Dear colleague,

For your boric acid question, the observed rejection peaks when the water flux $J$ equals the film's mass-transfer coefficient $k$. I treat boric acid at neutral pH as one uncharged solute, in steady state at one position along the membrane, with $k$ and the solute permeability $B$ independent of $J$.

\textbf{One governing number.} Let $c_b$, $c_m$ and $c_p$ be the bulk, membrane-surface and permeate concentrations, and $R_o=1-c_p/c_b$. In a film of thickness $\delta$ and diffusivity $D$, with $z$ pointing towards the membrane, $Jc-D\,dc/dz=Jc_p$. With $k=D/\delta$, integration gives $c_m-c_p=(c_b-c_p)e^{J/k}$. Solution-diffusion adds $B(c_m-c_p)=Jc_p$. Hence
\begin{equation}
\frac{R_o}{1-R_o}=s,\qquad s=\frac{J}{B}\,e^{-J/k},\qquad R_o=\frac{s}{1+s}.
\end{equation}
$J$, $B$ and $k$ are all velocities, so dimensional analysis allows two ratios, $J/k$ and $B/k$. The model combines them into $s$. Scaling all three velocities together leaves $R_o$ unchanged.

\textbf{The optimum.} Since $ds/dJ=s(1/J-1/k)$, $s$ rises below $J=k$ and falls above it:
\begin{equation}
J_*=k,\qquad R_*=\frac{1}{1+eB/k}.
\end{equation}
For $J=k(1+\epsilon)$ with small $\epsilon$, $1/s$ exceeds its minimum by the fraction $\epsilon^2/2$. The peak tends to $1-eB/k$ for $B\ll k$ and to $k/(eB)$ for $B\gg k$.

\textbf{Limits.} Vary one parameter and hold the other two fixed. Small $J$ gives
\begin{equation}
R_o=\frac{J}{B}-J^2\left(\frac{1}{B^2}+\frac{1}{Bk}\right)+\cdots
\end{equation}
Large $J$, large $B$ and small $k$ all send $s$ to zero, so
\begin{equation}
R_o=s-s^2+\cdots
\end{equation}
Small $B$ makes $s$ large:
\begin{equation}
1-R_o=\frac{B}{J}e^{J/k}-\frac{B^2}{J^2}e^{2J/k}+\cdots
\end{equation}
Large $k$ removes the polarisation:
\begin{equation}
R_o=\frac{J}{J+B}-\frac{BJ^2}{k(J+B)^2}+\cdots
\end{equation}

\textbf{Crossovers.} I place them at $s=1$, where $R_o=1/2$. In $B$ this is $B=Je^{-J/k}$; in $k$ it is $k=J/\ln(J/B)$, which requires $J>B$. In $J$ there are two crossovers if $B<k/e$, and they merge at $J=k$ when $B=k/e$. For $B\ll k$, iterating $J=Be^{J/k}$ and $J=k\ln(J/B)$ gives
\begin{equation}
J_-\simeq B\left(1+\frac{B}{k}\right),\qquad
J_+\simeq k\left(L+\ln L\right),\qquad L=\ln\frac{k}{B}.
\end{equation}

\textbf{Numbers.} Take assumed values $B=$ 0.5 and $k=$ 20, and a set flux $J=$ 8, all in $\mu$m/s. These describe a model membrane.

\begin{tabular}{ll}
Quantity & Value \\ \hline
$R_o$ at the set flux & 91.5\% \\
Same, from the large-$k$ expansion & 91.9\% \\
$R_*$ at $J=k$ & 93.6\% \\
$J_-$, numerical root & 0.513 $\mu$m/s \\
$J_-$, expansion & 0.512 $\mu$m/s \\
$J_+$, numerical root & 107 $\mu$m/s \\
$J_+$, expansion & 99.9 $\mu$m/s \\
Crossover $B$ at the set flux & 5.36 $\mu$m/s \\
Crossover $k$ at the set flux & 2.89 $\mu$m/s
\end{tabular}

Your set flux lies below the optimum. Raising it to $k$, with $B$, $k$ and $c_b$ held fixed, would cut the boric acid passage $c_p/c_b$ from 8.53\% to 6.36\%.

The optimum and the crossovers both appear when $R_o$ is plotted against $J$ with $k$ fixed at 20 $\mu$m/s, for $B=$ 0.5 $\mu$m/s, $B=k/e$ and $B=k$. All three curves peak at $J=k$, and the peak is lower for larger $B$. The curve for the smallest $B$ crosses $R_o=1/2$ twice, the one for $B=k/e$ only touches it, and the one for $B=k$ stays below.

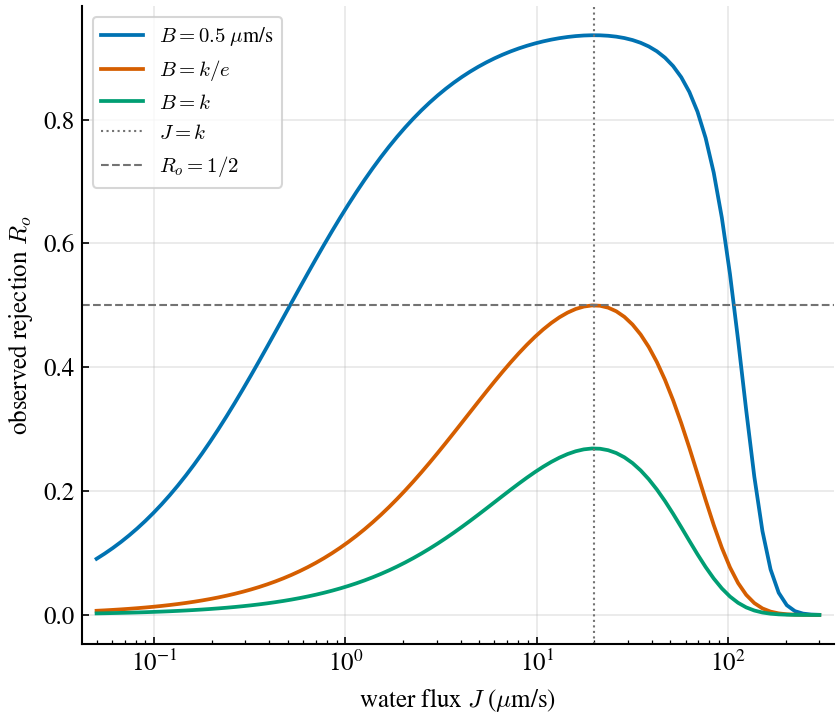

